# Does diluting with argon deposit more silicon from SiCl₄ and H₂?

**Question.** Solid silicon is in equilibrium with a gas of SiCl₄, H₂ and HCl, diluted by argon:

$$\mathrm{SiCl_4(g)+2H_2(g)=Si(s)+4HCl(g)}\qquad(1)$$

For one ideal-gas reaction with pure solids present, at constant temperature and pressure, I find

$$\frac{d\xi}{dn_I}=\frac{\Delta\nu/n}{\sum_i \nu_i^2/n_i-(\Delta\nu)^2/n}.$$

Here $\xi$ is the extent of reaction, $n_I$ the amount of argon, and $n$ the total amount of gas, argon included. The sum runs over the reacting gases, $\nu_i$ is positive for products, and $\Delta\nu=\sum_i\nu_i$. Reaction (1) has $\Delta\nu=+1$, so argon should deposit silicon. Does that survive if the gas also contains some SiCl₂?

---

**Answer.** It survives for a small amount of SiCl₂, with a reduced yield. Above a threshold derived below, adding argon removes silicon. The assumption at stake is that there is *one* reaction.

## Where the assumption enters

At equilibrium $\sum_i\nu_i\ln n_i-\Delta\nu\ln n$ is constant, because $T$, $p$ and the chemical potential of the pure solid are fixed. Its differential is

$$\sum_i\nu_i\frac{dn_i}{n_i}-\Delta\nu\,\frac{dn}{n}=0 .$$

The assumption enters in the next step, $dn_i=\nu_i\,d\xi$ and $dn=\Delta\nu\,d\xi+dn_I$: a single extent controls every reacting gas. Substitution gives your formula. Its denominator is positive, since the Cauchy–Schwarz inequality gives $(\Delta\nu)^2\le\sum_i(\nu_i^2/n_i)\sum_i n_i$, and $\sum_i n_i<n$ when argon is present.

## Adding the second reaction

Now let SiCl₂ form by

$$\mathrm{SiCl_4(g)+Si(s)=2SiCl_2(g)}\qquad(2)$$

This reaction also has $\Delta\nu=+1$, but it consumes silicon. The amount of silicon deposited is therefore $s=\xi_1-\xi_2$.

Write $a,b,c,m$ for the amounts of SiCl₄, H₂, HCl and SiCl₂. Each reaction has its own equilibrium condition, and SiCl₄ takes part in both. The same differentiation gives

$$\begin{pmatrix}G_{11}&G_{12}\\G_{12}&G_{22}\end{pmatrix}\begin{pmatrix}d\xi_1/dn_I\\d\xi_2/dn_I\end{pmatrix}=\frac1n\begin{pmatrix}1\\1\end{pmatrix},$$

$$G_{11}=\frac1a+\frac4b+\frac{16}c-\frac1n,\qquad G_{12}=\frac1a-\frac1n,\qquad G_{22}=\frac4m+G_{12}.$$

Solving and subtracting the two extents yields

$$\frac{ds}{dn_I}=\frac1n\,\frac{G_{22}-G_{11}}{G_{11}G_{22}-G_{12}^2}.\qquad(3)$$

The determinant is positive, because $G_{11}>G_{12}>0$ and $G_{22}>G_{12}$.

## The first correction

For comparison, freeze reaction (2), so that SiCl₂ counts in $n$ but does not react. Your formula then gives $(ds/dn_I)_0=1/(nG_{11})$. Dividing (3) by this and expanding in $m$, with $a,b,c,n$ held fixed, gives

$$\frac{ds/dn_I}{(ds/dn_I)_0}=1-\frac m4\,\frac{G_{11}^2-G_{12}^2}{G_{11}}+O(m^2).$$

The correction is negative, since $G_{11}>G_{12}>0$. Its magnitude is below $mG_{11}/4$, so $m\ll4/G_{11}$ is sufficient to make it small.

## How large is it?

Take a model equilibrium gas with these assumed amounts:

| Gas | Amount / mol |
|---|---:|
| SiCl₄ | 0.05 |
| H₂ | 1 |
| HCl | 0.15 |
| SiCl₂ | 0.005 |
| Ar | 1 |

SiCl₂ makes up 0.23% of this gas. The amount $4/G_{11}$ is 0.0307 mol.

- **Reaction (2) frozen:** 3.48 mmol of silicon deposited per mole of argon added, as the initial slope.
- **First correction:** −15.9% of that slope.
- **Both reactions, from (3):** 2.94 mmol per mole, a change of −15.6%.

These numbers belong to the model composition. The relative correction is much larger than the SiCl₂ fraction because $G_{11}$ contains $16/c$, and HCl is itself a small part of the gas.

## When the sign changes

Equation (3) vanishes at $G_{22}=G_{11}$, which means $4/m=4/b+16/c$, or

$$m^*=\frac{bc}{4b+c}.$$

For the amounts of H₂ and HCl above, $m^*$ is 0.0361 mol.

To see the other side of the threshold, take a second model with an assumed 0.05 mol of SiCl₂. Keep $a,b,c$ and $n$ unchanged by reducing the argon to 0.955 mol. At the same pressure this corresponds to a larger equilibrium constant for (2). The slope is now −1.11 mmol per mole: added argon etches silicon.

How does the effect of argon pass from deposition to etching as the share of SiCl₂ grows? The plot shows the slope (3) and its first correction against $m$, with $a=$ 0.05 mol, $b=$ 1 mol, $c=$ 0.15 mol and $n=$ 2.205 mol held fixed. The full slope falls through zero at $m^*$, while the first correction follows it at small $m$ but then drops too steeply and changes sign too early.

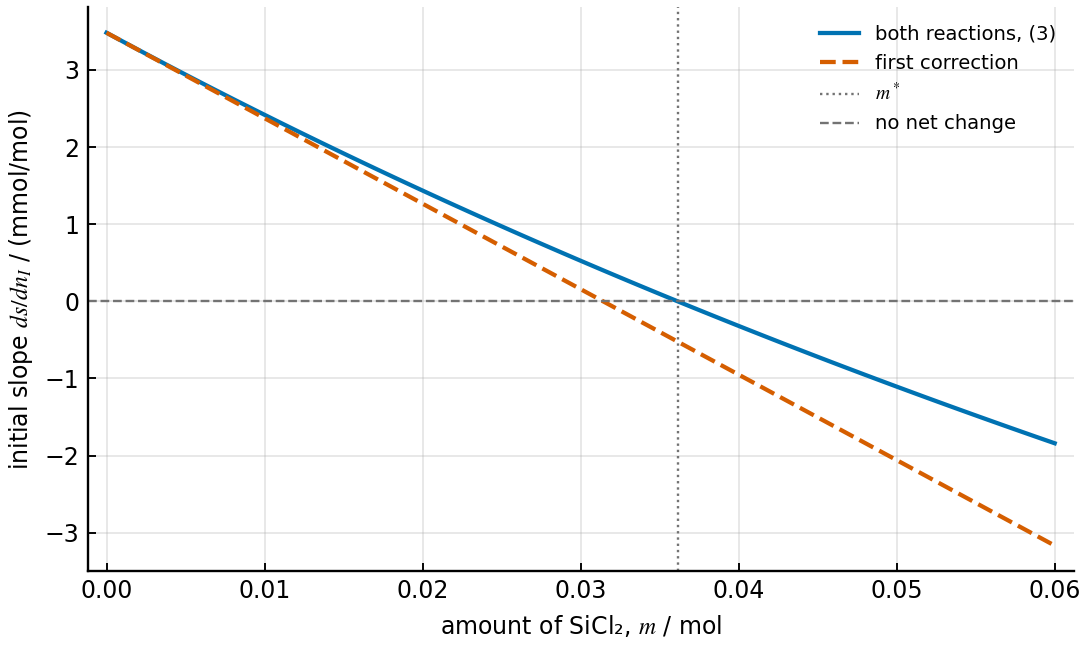

Both reactions still advance towards more gas moles, because (3) comes from

$$\frac{d\xi_1}{dn_I}=\frac{G_{22}-G_{12}}{n(G_{11}G_{22}-G_{12}^2)}>0,\qquad \frac{d\xi_2}{dn_I}=\frac{G_{11}-G_{12}}{n(G_{11}G_{22}-G_{12}^2)}>0 .$$

Above $m^*$, the silicon consumed by (2) exceeds the silicon deposited by (1).